# Two families of titanium centres during ligand exchange

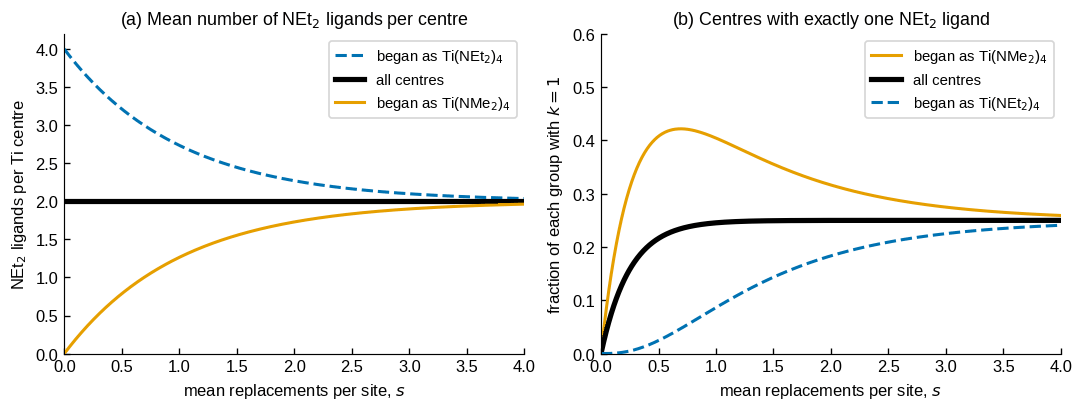

## Exercise

Equal amounts of Ti(NMe$_2$)$_4$ and Ti(NEt$_2$)$_4$ are mixed, and whole amido ligands swap at random between centres. The curves come from a model of a large, well-stirred, ideal liquid in which neither ligand prefers particular neighbours. Progress is measured by $s$, the mean number of replacements per site, not by time.

Let $k$ be the number of NEt$_2$ ligands on a centre. The centres form two families according to their starting compound. Within a family, each of the four sites holds NEt$_2$ independently with the same probability $u$. At equilibrium, $u=\tfrac12$ for both.

1. Exchange is stopped at $s=1$. Using a reading from panel (a), find the fraction of all centres with $k=2$. Compare its progress towards equilibrium with that of the black curve in panel (b).

2. At $s=2$, make one point for each family: the horizontal coordinate is its mean NEt$_2$ number from panel (a), the vertical coordinate its $k=1$ fraction from panel (b). Add the point that both families approach at large $s$. Compare the slopes of the two lines joining the family points to this limit. Repeat for $s=1$.

3. Use the pattern to explain the difference found in part 1. Would it survive if the two compounds were mixed in unequal amounts?

## Solution

**1.** At $s=1$ the orange curve in panel (a) stands at about 1.26 ligands per centre. Dividing by four sites gives $u\approx0.315$. The dashed family has $u$ and $1-u$ interchanged, which leaves the $k=2$ fraction unchanged, so for all centres

$$x_2=6u^2(1-u)^2\approx6(0.315)^2(0.685)^2\approx0.28 .$$

The equilibrium value is $6/16=0.375$, so about a quarter of the final amount is still missing. The black curve in panel (b), by contrast, has almost reached its plateau.

**2.** The common limit is $(2,\,0.25)$. At $s=2$ the orange curves give $(1.73,\,0.32)$, and the line to the limit has slope

$$\frac{0.32-0.25}{1.73-2}\approx-0.26 .$$

The dashed curves supply a point on the other side of the limit, with nearly the same slope. The three points therefore lie almost on a straight line.

At $s=1$ the orange point is $(1.26,\,0.40)$, with slope about $-0.20$. The dashed point again gives a similar value. Both lines have become shallower, so the underlying curve bends in opposite senses on the two sides of the limit: it has an inflection there.

The binomial expression confirms this. For $f_1(u)=4u(1-u)^3$,

$$f_1''(u)=24(1-u)(2u-1),$$

which vanishes at $u=\tfrac12$.

**3.** The black curve is the average of $f_1$ over two families placed symmetrically about $u=\tfrac12$. Their displacements are $\pm\tfrac12e^{-s}$. In such an average, the linear terms cancel because one family lies above the limit by as much as the other lies below it. The quadratic term would normally remain, but here the inflection removes it. The cubic terms cancel by symmetry, and the first survivor is of fourth order:

$$x_1=\tfrac14\left(1-e^{-4s}\right).$$

This is the geometric meaning of the missing $e^{-2s}$ term. The total $k=1$ fraction is almost blind to a modest difference in composition between the families, even while the coloured curves in panel (b) are far apart.

For $k=2$, the function $f_2(u)=6u^2(1-u)^2$ has a maximum at $u=\tfrac12$. Both families lie below it, so their deficits add:

$$x_2=\tfrac38\left(1-e^{-2s}\right)^2 .$$

Its approach to equilibrium retains the $e^{-2s}$ term, making $x_2$ the more sensitive test of whether the families have merged.

With unequal amounts, the families approach a common $u=p\ne\tfrac12$, where $p$ is the overall NEt$_2$ fraction. The weighted linear terms still cancel, but $f_1''(p)$ is no longer zero. An $e^{-2s}$ term then appears in $x_1$ too. The exceptionally early plateau belongs to the equimolar mixture, whose final composition falls exactly on the inflection.